Tension on the outer face of a cooled die: a wrong attempt and its repair

1. Premises and notation

A die of thickness h occupies 0 < z < h. Its substrate, the carrier, has thickness mh and occupies −mh < z < 0. The bond is at z = 0 and the outer face of the die at z = h. Tension counts positive. Subscripts: d for die, s for substrate.

• The layers cover the same area, are wide compared with their total thickness, and are perfectly bonded by a joint of zero thickness. No external force or moment acts.
• Each layer is homogeneous, linearly elastic and isotropic in the plane, with constants independent of temperature.
• The pair is flat and stress-free at the bonding temperature. It is then cooled uniformly by ΔT > 0.
• Linear plate theory holds: deflections are small compared with the thickness, normals stay straight, and σ_zz = 0. We treat the region away from the edges, where the in-plane stress σ(z) is equal in all directions.

Stress is then elastic strain times the biaxial modulus M. For an isotropic solid, M = E/(1 − ν), with Young's modulus E and Poisson ratio ν. With expansion coefficients α_s > α_d, define

m = h_s/h,  n = M_s/M_d,  e = (α_s − α_d)ΔT > 0.

The ratio n equals E_s/E_d when the Poisson ratios are equal.

Measure the in-plane strain ε(z) from the size the die would have if cooled alone. A free carrier would then have ε = −e. Hooke's law reads

σ = M_d ε in the die,  σ = nM_d(ε + e) in the carrier.  (1)

2. The attempt (WRONG)

(W1) The carrier contracts more than the die, so the net in-plane force in the die is compressive.

(W2) Hence the whole die is compressed: give it one strain ε_w < 0 through its thickness. The bond passes the same strain to the carrier.

(W3) The net force per unit width vanishes:

M_d h ε_w + nM_d mh(ε_w + e) = 0,  so ε_w = −e nm/(1 + nm).

(W4) Wrong answer: every plane of the die, the outer face included, carries

σ_w = −M_d e nm/(1 + nm),

which is compressive for all m and n.

3. The symptom

A free plate must have zero net force and zero net moment on a cross-section. Test the moment.

In the attempt the die carries a force −P_w per unit width, where P_w = −σ_w h > 0, centred at z = h/2. The carrier carries +P_w, centred at z = −mh/2. The moment per unit width is

Q_w = ∫σ z dz = −P_w h(1 + m)/2 ≠ 0.  (2)

The two forces are equal and opposite but act along different lines. They form a couple, and nothing balances it. The attempt describes a pair held flat by moments applied at its edges, contrary to the premise of no external load.

4. The faulty line

The fault is in (W2). Line (W1) concerns the integral of σ across the die, and a negative integral does not fix the sign of σ at each z. Taking a single strain also sets the curvature to zero. That leaves one unknown for two equilibrium conditions, and (W3) meets just one of them.

5. Mended derivation

Straight normals and a perfect bond make the strain linear in z across both layers:

ε(z) = ε₀ + κz.

Here ε₀ is the strain at the bond and κ the curvature; κ > 0 makes the outer face of the die convex. Put k = κh, insert (1), and integrate from −mh to h.

Zero force, ∫σ dz = 0:

(1 + nm)ε₀ + (1 − nm²)k/2 = −nm e.  (3)

Zero moment, ∫σ z dz = 0:

(1 − nm²)ε₀/2 + (1 + nm³)k/3 = nm² e/2.  (4)

The determinant of this pair is D/12, with

D = (1 + nm²)² + 4(1 + m + m²)nm > 0.

Cramer's rule gives

ε₀ = −e nm(4 + 3m + nm³)/D,  k = 6e nm(1 + m)/D.  (5)

So κ > 0: the pair bows with the die on the convex side. The die stress at the bond, its mean over the thickness, and its value at the outer face are M_d times ε₀, ε₀ + k/2 and ε₀ + k:

σ(0) = −M_d e nm(4 + 3m + nm³)/D,  (6)

σ_mean = −M_d e nm(1 + nm³)/D,  (7)

σ(h) = M_d e nm(2 + 3m − nm³)/D.  (8)

Both (6) and (7) are negative for all m and n, which confirms (W1). The sign of (8) is that of its bracket.

Result: away from the edges, the outer face of the cooled die is in tension if

nm³ < 3m + 2.  (9)

It is stress-free at equality and compressed if nm³ > 3m + 2. The size of e scales the stresses but does not enter the condition.

6. Reading the condition

Let P = −σ_mean h. The opposed forces ±P form a couple of size Ph(1 + m)/2, now balanced by bending of the layers. Both layers have the same curvature, so they share this moment in the ratio of their bending stiffnesses, 1 : nm³. A moment Q per unit width gives the die a surface stress 6Q/h². Therefore

σ(h) = (P/h)[3(1 + m)/(1 + nm³) − 1].

The first term is bending tension and the second is direct compression. Bending wins when 3(1 + m) > 1 + nm³, which is (9).

Threshold. Write (9) as n < 3/m² + 2/m³. The right side falls monotonically from infinity to zero, so each n has one critical ratio m_c, with tension for m < m_c. For n = 1, m³ − 3m − 2 = (m − 2)(m + 1)², so m_c = 2.

Depth. When (9) holds, the stress changes sign at z = −ε₀/κ. The tensile layer under the outer face has thickness

t = h(2 + 3m − nm³)/[6(1 + m)].  (10)

Error of the attempt. Subtracting (W4) from (8),

σ(h) − σ_w = 3M_d e nm(1 + m)[1 + nm(2 + m)]/[(1 + nm)D].  (11)

This is positive, so the attempt errs toward compression at the outer face for all m and n. As m → ∞ at fixed n, both σ(h) and σ_w tend to −M_d e. The limiting stress at the outer face therefore does not expose the slip.

7. Size of the error: model of a GaAs die on a copper-tungsten carrier

Die. The GaAs die is represented by a model layer with assumed M_d = 120 GPa and assumed α_d = 6 ppm/K. The results below belong to this model.

Carrier. Take a copper volume fraction of 0.4, the rest tungsten. Compiled values are the room-temperature stiffnesses (Blaschke) and the expansion coefficients (Kaye and Laby):

Cu: C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa, C₄₄ = 75.7 GPa, α = 16.5 ppm/K.
W: C₁₁ = 522.39 GPa, C₁₂ = 204.37 GPa, C₄₄ = 160.58 GPa, α = 4.5 ppm/K.

Assume randomly oriented grains that all share one strain (Voigt average). Each metal i then has bulk and shear moduli

K_i = (C₁₁ + 2C₁₂)/3,  G_i = (C₁₁ − C₁₂ + 3C₄₄)/5.

With volume fractions f_i, the mixture has K = Σf_i K_i and G = Σf_i G_i. Zero mean stress in free expansion fixes α_s. Thus

M_s = 18KG/(3K + 4G) = 428 GPa,
α_s = Σf_i K_i α_i/K = 7.23 ppm/K.

Conditions. Take h = 0.5 mm, h_s = 0.25 mm and ΔT = 250 K. Then m = 0.50, n = 3.57 and e = 3.07 × 10⁻⁴. Since nm³ = 0.446 is below 3m + 2 = 3.50, the outer face is in tension.

The attempt gives σ_w = −23.6 MPa throughout the die and no bow. By (2) it leaves an unbalanced moment of −4.42 N·m per metre of width.

The mended solution gives:

• Outer face: σ(h) = +12.5 MPa.
• Bond: σ(0) = −24.3 MPa.
• Mean: σ_mean = −5.91 MPa.
• Radius of curvature: 1/κ = 1.63 m.
• Tensile layer: t = 0.170 mm, or 34% of the die.

At the outer face the attempt has the wrong sign and is off by 36.1 MPa. It also overstates the mean compression by a factor of 3.99.

Now vary the carrier thickness with the same die:

h_s (mm) | attempt σ_w (MPa) | mended σ(h) (MPa)
0.1 | −15.3 | +13.9
0.25 | −23.6 | +12.5
0.5 | −28.7 | +2.95
1 | −32.3 | −12.5
5 | −35.8 | −32.3

The critical ratio is m_c = 1.15. In this model the attempt gives the wrong sign at the outer face for every carrier thinner than 0.576 mm.

How does the error of the attempt change from thin carriers to thick ones? The plot shows σ(h), σ_mean and σ_w against h_s for h = 0.5 mm, n = 3.57 and ΔT = 250 K: σ_mean and σ_w are compressive throughout, whereas σ(h) passes through a tensile maximum and changes sign at m = m_c. For thick carriers all three approach −M_d e = −36.8 MPa, which hides the slip.

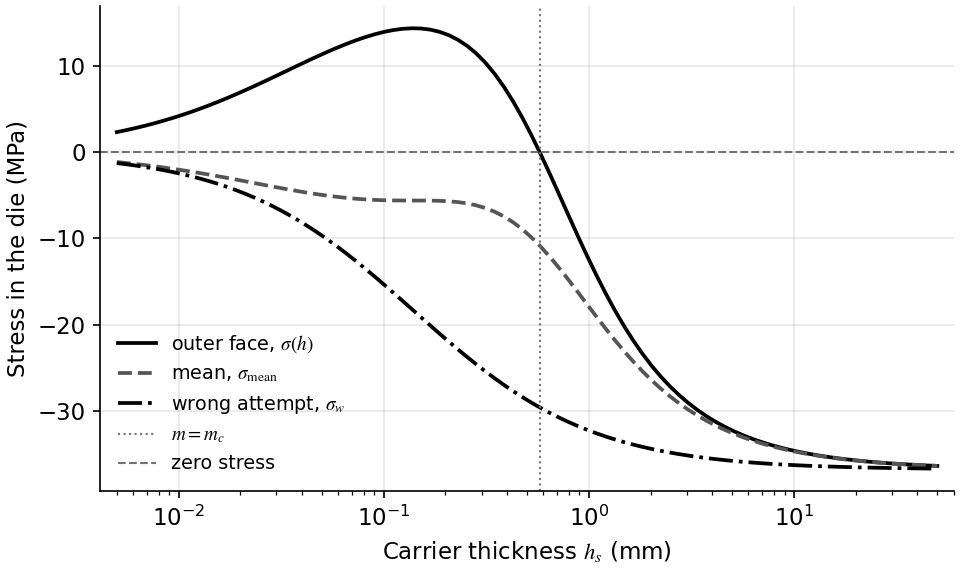

